# Appendix: Additive logarithm from resonance with the analytic background

## A.1 Premises and conventions

Let $d>0$ be the dimension, $y>0$ the thermal exponent, $t$ the thermal scaling field and $b>1$ the length rescaling factor. Write $N=d/y=2-\alpha$. The function $f(t)$ is a dimensionless free energy per site, defined for $0<|t|<t_0$. The premises are:

1. For every $b>1$ and every $t$ with $0<b^y|t|<t_0$,
$$f(t)=g_b(t)+b^{-d}f(b^yt). \tag{1}$$
2. The background $g_b(t)=\sum_{k\ge0}g_k(b)\,t^k$ converges for $|t|<t_0b^{-y}$.
3. Each $g_k(b)$ is continuous in $b$.

Two rescalings, first by $b$ and then by $c$, must agree with one rescaling by $bc$. Inserting (1) into itself and comparing powers of $t$ gives
$$g_k(bc)=g_k(b)+b^{ky-d}g_k(c). \tag{2}$$

## A.2 The solution without resonance

Suppose that $N$ is not an integer, so that $ky\neq d$ for every $k$. The left side of (2) is unchanged when $b$ and $c$ are exchanged. Equating the two forms of the right side gives
$$g_k(b)\left(1-c^{ky-d}\right)=g_k(c)\left(1-b^{ky-d}\right).$$
Hence the ratio
$$p_k=\frac{g_k(b)}{1-b^{ky-d}} \tag{3}$$
does not depend on $b$. The series $P(t)=\sum_kp_kt^k$ converges for $|t|<t_0$, because the denominator in (3) grows in magnitude as $b^{ky}$ at large $k$. It solves (1), since $p_k-b^{ky-d}p_k=g_k(b)$.

The difference $h=f-P$ obeys $h(t)=b^{-d}h(b^yt)$ for every $b>1$. For $0<t_1<t_2<t_0$ choose $b=(t_2/t_1)^{1/y}$. Then $h(t_1)=(t_1/t_2)^{N}h(t_2)$, so $h(t)/t^N$ is a constant $A_+$. The same step at negative $t$ gives a constant $A_-$. Therefore
$$f(t)=A_\pm|t|^{N}+\sum_{k\ge0}p_kt^k. \tag{4}$$

The constancy of $A_\pm$ uses (1) for every $b$. If (1) were given for a single $b$, then $|t|^N$ multiplied by any function of $\ln|t|$ with period $y\ln b$ would also solve the homogeneous equation.

## A.3 The solution at resonance

Now let $N=n$ be a positive integer, so that $ny=d$. For $k\ne n$ the coefficients (3) remain valid. For $k=n$ the denominator vanishes, and (2) becomes
$$g_n(bc)=g_n(b)+g_n(c).$$
This is Cauchy's additive equation in the variable $\ln b$. Its continuous solutions are
$$g_n(b)=\gamma\ln b, \tag{5}$$
with $\gamma$ independent of $b$.

A power $p_nt^n$ cannot supply this term, because it cancels from $f(t)-b^{-d}f(b^yt)$. Try $Ct^n\ln|t|$ instead. With $b^{-d}b^{ny}=1$,
$$Ct^n\ln|t|-b^{-d}C(b^yt)^n\ln|b^yt|=-C\,y\ln b\;t^n. \tag{6}$$
The right side must equal $g_n(b)t^n$, which fixes
$$C=-\frac{g_n(b)}{y\ln b}=-\frac{\gamma}{y}. \tag{7}$$
This value does not depend on $b$, so the homogeneous argument of A.2 applies to what remains of $f$. The result is
$$f(t)=-\frac{g_n(b)}{y\ln b}\,t^n\ln|t|+A_\pm|t|^n+\sum_{k\ne n}p_kt^k. \tag{8}$$
An integer $N$ thus produces a logarithm if and only if $g_n(b)\neq0$.

For $\alpha=0$ one has $n=2$, and the coefficient of $t^2\ln|t|$ is the same on both sides of $t=0$. The constants $A_+$ and $A_-$ may still differ. For odd $n$ the coefficient of $t^n\ln|t|$ is again common, so the coefficient of $|t|^n\ln|t|$ changes sign with $t$.

## A.4 The cancelling poles

Consider a family of systems with $N=n-\delta$ and $\delta\to0$. Suppose that $y$ tends to a positive limit and $g_n(b)$ to $\gamma\ln b$, and that $f(t)$ and $\sum_{k\neq n}p_kt^k$ have finite limits at fixed $t$. Since $ny-d=y\delta$, equation (3) gives
$$p_n=\frac{g_n(b)}{1-b^{y\delta}},\qquad \lim_{\delta\to0}\delta\,p_n=-\frac{\gamma}{y}. \tag{9}$$

Let $\sigma_\pm=(\pm1)^n$, so that $t^n=\sigma_\pm|t|^n$. The sum $A_\pm|t|^{n-\delta}+\sigma_\pm p_n|t|^n$ has a finite limit, so multiplying it by $\delta$ gives zero in the limit. Hence $\delta A_\pm\to\sigma_\pm\gamma/y$. Rewrite the sum as
$$|t|^n\left[A_\pm\left(|t|^{-\delta}-1\right)+A_\pm+\sigma_\pm p_n\right].$$
Because $(|t|^{-\delta}-1)/\delta\to-\ln|t|$, the first term in the bracket tends to $-\sigma_\pm(\gamma/y)\ln|t|$. This is the logarithm in (8). The combination $A_\pm+\sigma_\pm p_n$ then has a finite limit as well, which is the constant $A_\pm$ of (8).

For $n=2$ one has $\delta=\alpha$ and $\sigma_\pm=1$. Writing $A_\pm=\hat A_\pm/\alpha$, one finds $\hat A_+=\hat A_-=\gamma/y$ in the limit. The singular amplitude and the background coefficient have opposite poles in $\alpha$.

## A.5 The eight-vertex model

Place an arrow on each edge of a square lattice, with an even number of arrows pointing into each vertex. Weights are unchanged when all arrows are reversed. Let $\omega_a$ and $\omega_b$ belong to the two pairs of vertices at which both lines pass straight through, $\omega_c$ to the other pair with two arrows in and two out, and $\omega_d$ to the source and the sink. Take $\omega_a=\omega_b$ and normalise $\omega_c=1$.

Baxter's solution for $\omega_c>\omega_a+\omega_b+\omega_d$ can be written with parameters $0<\mu<\pi$ and $0<s<1$. Define
$$T(z)=\tan z\prod_{r\ge1}\frac{1-2s^r\cos2z+s^{2r}}{1+2s^r\cos2z+s^{2r}},$$
$$\omega_a=\omega_b=\frac{T(\mu/4)}{T(\mu/2)},\qquad \omega_d=T(\mu/4)^2. \tag{10}$$
With $\epsilon=\pi/\ln(1/s)$, the logarithm of the partition function per vertex is
$$F(s)=\sum_{m\ge1}\epsilon\,\Phi(m\epsilon),\qquad \Phi(u)=\frac{2\sinh^2[(\pi-\mu)u]}{u\,\sinh2\pi u}\left(1-\frac1{\cosh\mu u}\right). \tag{11}$$

The weights are analytic in $s$ at $s=0$. There the addition theorem of the tangent gives $\omega_c=\omega_a+\omega_b+\omega_d$. To first order in $s$,
$$\theta\equiv1-2\omega_a-\omega_d=\kappa s+O(s^2),\qquad \kappa=16\cos\frac\mu2\left(1-\cos\frac\mu2\right). \tag{12}$$
Since $\kappa>0$, the line of fixed $\mu$ crosses the critical surface with $s$ proportional to the deviation $\theta$ at leading order.

**Poisson summation.** The function $\Phi$ is even and smooth, decays exponentially on the real axis, and vanishes at $u=0$. Poisson's formula therefore gives
$$F(s)=F_0+\sum_{k\ge1}\int_{-\infty}^{\infty}\Phi(u)\,e^{2\pi iku/\epsilon}\,du,\qquad F_0=\int_0^\infty\Phi(u)\,du. \tag{13}$$
At $u=i\eta$ the exponential equals $s^{2k\eta}$. Let $N=\pi/\mu$ lie within $1/4$ of an even integer $n$, but not equal it. Shift the contour to $\mathrm{Im}\,u=n/2+3/4$ for $k=1$ and to $\mathrm{Im}\,u=n/2-1/4$ for $k\ge2$. On these lines $|\sinh2\pi u|=\cosh(2\pi\,\mathrm{Re}\,u)$, and $|\cosh\mu u|$ has a positive lower bound uniform in $N$. The shifted integrals sum to $O(s^{n+1})$, uniformly in $N$. The poles crossed are simple and of two kinds.

**Pole of $1/\cosh\mu u$.** At $u_0=iN/2$ one has $\cosh\mu u\simeq i\mu(u-u_0)$, $\sinh^2[(\pi-\mu)u_0]=-\cos^2(\pi N/2)$ and $\sinh2\pi u_0=i\sin\pi N$. For $k=1$, with $N\mu=\pi$, the contribution is $A\,s^N$, where
$$A=2\pi i\,\frac{2\cos^2(\pi N/2)}{(iN/2)(i\sin\pi N)(i\mu)}=-4\cot\frac{\pi N}{2}. \tag{14}$$

**Poles of $1/\sinh2\pi u$.** At $u_j=ij/2$ one has $\sinh2\pi u\simeq2\pi(-1)^j(u-u_j)$. The contribution is $B_js^{kj}$, where
$$B_j=-\frac{4(-1)^j}{j}\sin^2\frac{(\pi-\mu)j}{2}\left(1-\sec\frac{\mu j}{2}\right). \tag{15}$$

Collecting powers, with $j|J$ meaning that $j$ divides $J$,
$$F(s)=F_0+\sum_{J=1}^{n}\beta_Js^J+A\,s^N+O(s^{n+1}),\qquad \beta_J=\sum_{j|J}B_j. \tag{16}$$
This has the form (4) through order $s^n$, with $d=2$ and $y=d/N=2\mu/\pi$.

**Resonance.** Put $N=n-\delta$. Expanding (14) and (15) for small $\delta$ gives
$$A=\frac{8}{\pi\delta}+O(\delta),\qquad B_n=-\frac{8}{\pi\delta}-\frac4n\left(1-\frac2\pi\right)+O(\delta). \tag{17}$$
The poles cancel as in A.4. At fixed $s$ both $F$ and $F_0$ are continuous in $\mu$, so the limit $\delta\to0$ of (16) is
$$F(s)=F_0+\sum_{J=1}^{n}\bar\beta_Js^J-\frac8\pi s^n\ln s+O(s^{n+1}). \tag{18}$$
Here $\bar\beta_J=\beta_J$ for $J<n$. In $\bar\beta_n$ the term $B_n$ is replaced by its finite part $-(4/n)(1-2/\pi)$.

Comparison with (7) gives $\gamma/y=8/\pi$. Equation (11) covers $s>0$. If (1) also holds for $s<0$, then by A.3 that side carries the same coefficient with $\ln|s|$.

## A.6 Numerical illustration at $\pi/\mu=4$

Take $\mu=\pi/4$, so that $n=4$, $\alpha=-2$ and $y=1/2$, and consider a model system at the assumed value $s=$ 0.01. Equation (10) gives $\omega_a=\omega_b=$ 0.47603 and $\omega_d=$ 0.036720 for $\omega_c=1$. The terms of (18) are:

| Quantity | Value |
|---|---|
| $F(s)$, summed from (11) | 0.075103724 |
| $F_0$, integrated from (13) | 0.077903960 |
| $\bar\beta_1,\ \bar\beta_2$ | −0.28130, 0.13291 |
| $\bar\beta_3,\ \bar\beta_4$ | −0.59629, −0.23047 |
| $F(s)-F_0-\sum_{J=1}^4\bar\beta_Js^J$ | 1.173 × 10⁻⁷ |
| $-(8/\pi)s^4\ln s$ | 1.173 × 10⁻⁷ |

The last two rows differ by less than one part in a thousand, so the direct sum contains the logarithm with the derived coefficient.

The subtraction of $F_0$ and the powers $\bar\beta_Js^J$ up to $J=4$ from the direct sum is repeated in the figure for a range of $s$ at fixed $\mu=\pi/4$, with the remainder divided by $s^4$. On the logarithmic axis the remainder follows the straight line $-(8/\pi)\ln s$, whereas a pure $s^4$ term would give a horizontal line.

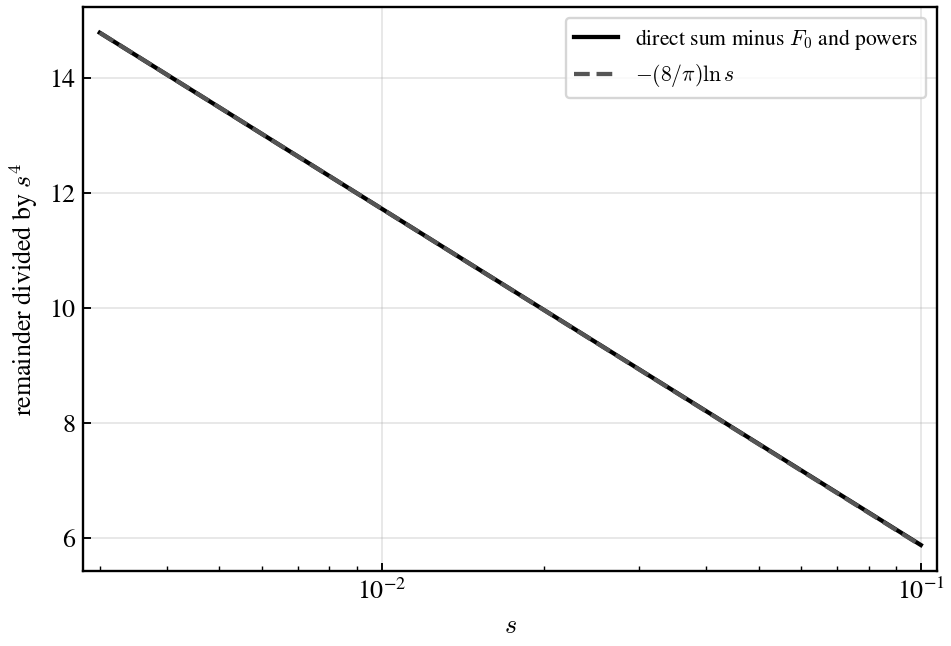

The same coefficient follows from one rescaling step with $b=2$. By (7) the background of that step must contain
$$g_4(2)=\frac8\pi\,y\ln2,$$
which equals 0.8825. In the difference $F(s)-\frac14F(\sqrt2\,s)$ the terms $s^4\ln s$ cancel, and so does $\bar\beta_4s^4$. Subtracting the constant and the powers $J=1,2,3$, each multiplied by $1-2^{J/2-2}$, and dividing by $s^4$ leaves 0.8821. This agrees with $g_4(2)$ to within half a percent, the remainder being $O(s)$.

In terms of the deviation $\theta$ of (12), $\kappa=$ 1.125. Substituting $s=\theta/\kappa+O(\theta^2)$ into (18) gives the leading logarithmic term
$$F\ni-\frac{8}{\pi\kappa^4}\,\theta^4\ln\theta,$$
with coefficient $-8/(\pi\kappa^4)=$ −1.589.